# Reading a symmetry filter by its slopes

In a magnetic tunnel junction, two ferromagnetic electrodes face each other across a thin crystalline barrier. Electrons heading straight at the barrier keep their orbital symmetry, called $\Delta_1$ or $\Delta_5$, and each symmetry meets its own barrier height, $\phi_1$ or $\phi_5$, measured from the Fermi energy $E_F$. The curves below come from a one-dimensional free-electron model with round parameters, thick electrodes and perfect interfaces. The tunnelling magnetoresistance (TMR) compares the conductance with magnetizations parallel, $G_P$, and antiparallel, $G_{AP}$.

**1. All four curves in panel (b) leave the left axis from one point. What fixes its height?**

Channel counting. In panel (a), follow the bands from left to right. The red $\Delta_5$ edge lies below $E_F$ in both electrodes, so this channel is open. The grey $\Delta_1$ edge jumps from below $E_F$ to above it: the electron finds no propagating state and is reflected.

$\Delta_5$ comes as two partners, each available to both spins, which makes four open channels. Parallel alignment adds one, majority-spin $\Delta_1$. At zero thickness every open channel transmits fully, so the TMR is $(5-4)/4$. Check this against the common starting point.

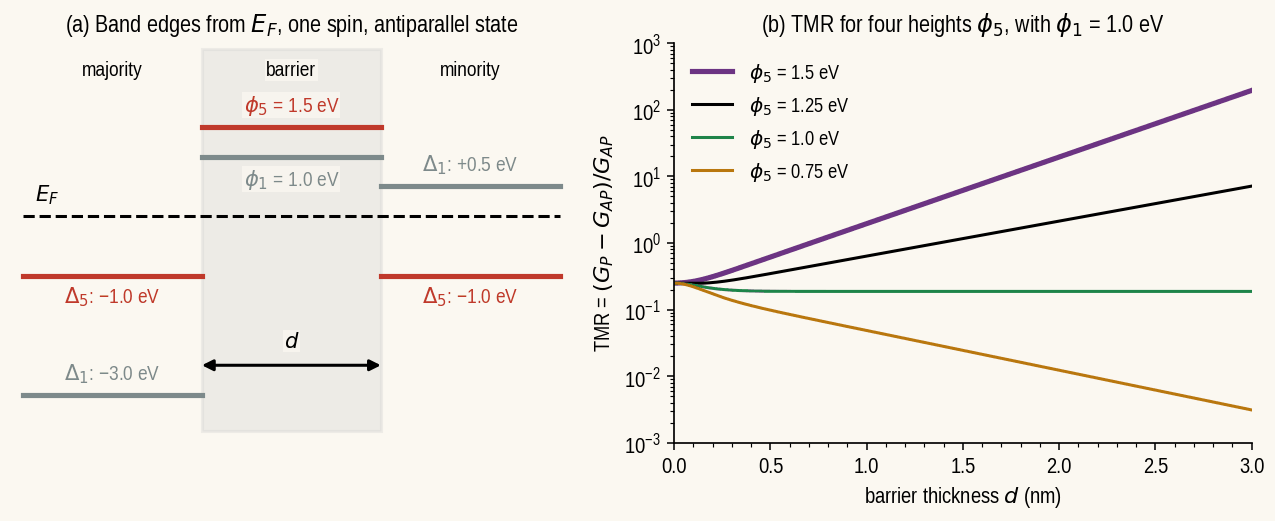

## What thickness does

**2. Why is the purple curve straight over most of its length, and what does its slope measure?**

The $\Delta_5$ current is the same in both alignments and cancels in $G_P-G_{AP}$, leaving

$$\mathrm{TMR}=\frac{T_1}{4T_5},$$

where $T_1$ and $T_5$ are the transmission probabilities of one channel of each symmetry. Through a thick barrier each falls as $e^{-2\kappa d}$, with $\kappa=\sqrt{\phi/0.0381}$ in nm$^{-1}$ for $\phi$ in eV. The ratio therefore varies as $e^{2(\kappa_5-\kappa_1)d}$, a straight line on a logarithmic axis.

For the purple curve, $\kappa_1=5.12$ and $\kappa_5=6.27$ nm$^{-1}$, a growth rate of 2.30 nm$^{-1}$. To test it, measure the horizontal distance between the curve's crossings of $10^1$ and $10^2$, and divide $\ln 10$ by it. The slope measures a difference of decay constants: both currents shrink, but the unwanted one shrinks faster.

**3. On the green curve the two heights are equal. Why does it settle below its starting value?**

Equal heights give equal decay, hence the flat line. Its level reveals something else. Read the plateau and multiply by four: that is $T_1/T_5$, and it comes out near three quarters. The $\Delta_1$ electron, with three times the kinetic energy in the electrode, gets through *less* well.

The reason is matching at the two faces. For a thick barrier, $T\approx Be^{-2\kappa d}$ with

$$B=\frac{16E\phi}{(E+\phi)^2},$$

where $E$ is the kinetic energy, the depth of the band edge below $E_F$ in panel (a). $B$ peaks at 4 when $E=\phi$, which is exactly the $\Delta_5$ case here. For $\Delta_1$, with $E=3.0$ eV and $\phi=1.0$ eV, it is 3. Matching shifts a thick-barrier line up or down; only the decay constants tilt it.

## A barrier that isn't drawn

**4. Another barrier has $\phi_1=4.0$ eV and $\phi_5=4.5$ eV. Which drawn curve would its TMR run parallel to once the barrier is thick?**

The gap between the heights is 0.5 eV, as for purple, but the slope depends on the difference of square roots:

$$2(10.868-10.246)=1.24\ \text{nm}^{-1}.$$

Now look for a curve that rises at this rate. The one that crosses $10^0$ near 1.4 nm ends near 7 at 3 nm, so its rate is about $\ln 7/1.6\approx1.2$ nm$^{-1}$. Its legend entry shows a gap only half as large.

For a small gap, $\kappa_5-\kappa_1$ is roughly proportional to $(\phi_5-\phi_1)/\sqrt{\phi_1}$. Raising the whole barrier fourfold therefore halves the benefit of a given gap.

**5. Suppose you thicken each barrier until its TMR has grown tenfold. How much $\Delta_1$ transmission do you give up?**

The TMR grows at the rate $2(\kappa_5-\kappa_1)$ while $T_1$ falls at $2\kappa_1$. The price, in decades of $T_1$ lost per decade of TMR gained, is

$$\frac{\kappa_1}{\kappa_5-\kappa_1}=\frac{1}{\sqrt{\phi_5/\phi_1}-1}.$$

Thickness has dropped out, and so has the absolute height. Only the ratio of the heights remains:

| $\phi_1$, $\phi_5$ (eV) | Decades of $T_1$ lost per decade of TMR |
|---|---|
| 1.0, 1.5 | 4.4 |
| 1.0, 1.25 | 8.5 |
| 4.0, 4.5 | 16.5 |

The last two barriers have nearly the same slope in a plot like panel (b), yet the taller one costs about twice as many decades of transmission. When comparing filters, use the slope to find the thickness needed and the height ratio to find the signal that survives.

This exchange rate holds for electrons at normal incidence and interfaces that preserve symmetry. If an interface converts even a little $\Delta_1$ into $\Delta_5$, the antiparallel current eventually decays as slowly as the parallel one. The TMR then levels off, while further thickening still costs current.